# Joule temperature for fast reset: a wrong logarithm and its repair

## Model

The filament of a model NiO unipolar cell ruptures by one activated ionic step of energy $E>0$. Premises:

- At constant temperature $T$, with $k$ Boltzmann's constant, rupture takes
$$t(T)=\tau_0\,e^{E/kT}.\tag{1}$$
- The same temperature-independent $E$ and $\tau_0$ govern retention and reset: $t(T_r)=t_r$ and $t(T_s)=t_s<t_r$.
- The pulse acts by heating alone; the field does not lower the barrier.
- The filament is uniformly at $T_s$ throughout the pulse.

Given: retention for $t_r$ = 3 × 10⁸ s at $T_r$ = 358 K, and reset in $t_s$ = 10⁻⁶ s. Assumed: $E$ = 1.5 eV. The numerical results are the model's, not measured properties of NiO.

## Wrong attempt

**This derivation is wrong**; a star marks its answer. Divide (1) at the two temperatures:

$$\frac{t_r}{t_s}=\exp\left[\frac{E}{k}\left(\frac1{T_r}-\frac1{T_s}\right)\right].\tag{2}$$

Count the decades:

$$\log_{10}\frac{t_r}{t_s}=\frac{E}{k}\left(\frac1{T_r}-\frac1{T_s^*}\right).\quad\text{(wrong)}\tag{3}$$

Solve:

$$\frac1{T_s^*}=\frac1{T_r}-\frac{k}{E}\log_{10}\frac{t_r}{t_s}.\quad\text{(wrong)}\tag{4}$$

With 14.5 decades to bridge, the wrong answer is $T_s^*$ = 510 K.

## Symptom

Substitute back. Retention fixes $\tau_0=t_re^{-E/kT_r}$ = 2.3 × 10⁻¹³ s, so (1) gives

$$t(T_s^*)=t_r\,e^{-\log_{10}(t_r/t_s)}=t_s\left(\frac{t_r}{t_s}\right)^{1-1/\ln10}.$$

Reset takes 155 s, too long by a factor of 1.5 × 10⁸. The answer fails the condition it was solved for. This factor contains neither $E$ nor $T_r$, so changing the barrier cannot remove it.

## Faulty line

Line (3) takes $\log_{10}$ of the left side of (2) but $\ln$ of the right. Since $\log_{10}e^y=y/\ln10$, a factor $\ln10$ = 2.303 is lost. For each required tenfold acceleration, the heating delivers a factor of $e$.

## Mended derivation

Take the natural logarithm of both sides of (2):

$$\ln\frac{t_r}{t_s}=\frac{E}{k}\left(\frac1{T_r}-\frac1{T_s}\right),$$

$$\boxed{\frac1{T_s}=\frac1{T_r}-\frac{k}{E}\ln\frac{t_r}{t_s}}\tag{5}$$

To work in decades, replace $k$ in (4) by $k\ln10$.

Define $x=(kT_r/E)\ln(t_r/t_s)$, here 0.686. Then

$$T_s=\frac{T_r}{1-x},\qquad T_s^*=\frac{T_r}{1-x/\ln10}.$$

A finite positive $T_s$ requires $x<1$, equivalently $t_s>\tau_0$. For the given times and $T_r$ this means that $E$ exceeds 1.03 eV, as the assumed barrier does.

## Size of the error

- Mended, (5): $T_s$ = 1139 K, a rise of 781 K above $T_r$. Substitution in (1) returns $t_s$.
- Wrong, (4): $T_s^*$ = 510 K, a rise of 152 K.

The slip puts the temperature 629 K too low. For $0<x<1$ the ratio of the rises exceeds $\ln10$:

$$\frac{T_s-T_r}{T_s^*-T_r}=\frac{\ln10-x}{1-x}=\ln10+\frac{(\ln10-1)\,x}{1-x}.$$

The mended temperature $T_s$ and the wrong $T_s^*$ meet at $T_r$ when $t_s=t_r$ and draw ever further apart as the pulse shortens, until at the given $t_s$ = 10⁻⁶ s the wrong one lies 629 K too low. The curves show (5) and (4) against the reset time, with $E$ = 1.5 eV and the retention of $t_r$ = 3 × 10⁸ s at $T_r$ = 358 K held fixed.

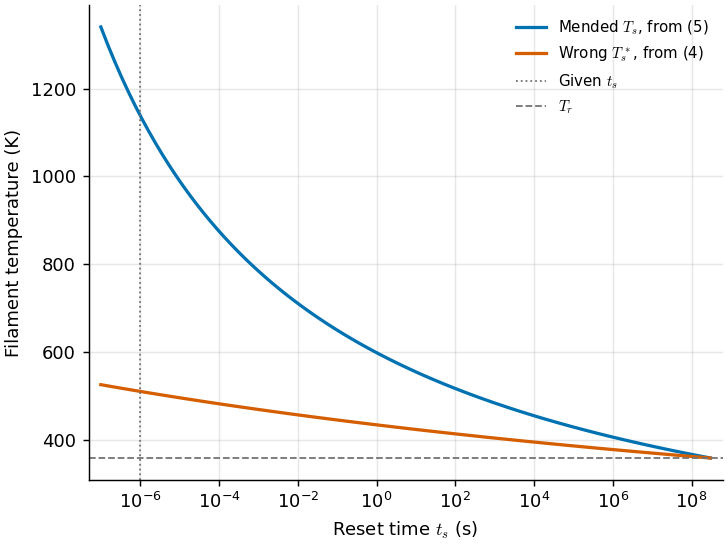

Assume further surroundings at $T_r$, steady heating, and constant thermal and electrical resistances $R_{\rm th}$ and $R$ until rupture. Power $P$ and voltage $V$ then obey $T-T_r=R_{\rm th}P=R_{\rm th}V^2/R$. The required reset power is 5.14 times the wrong estimate, and the required voltage 2.27 times.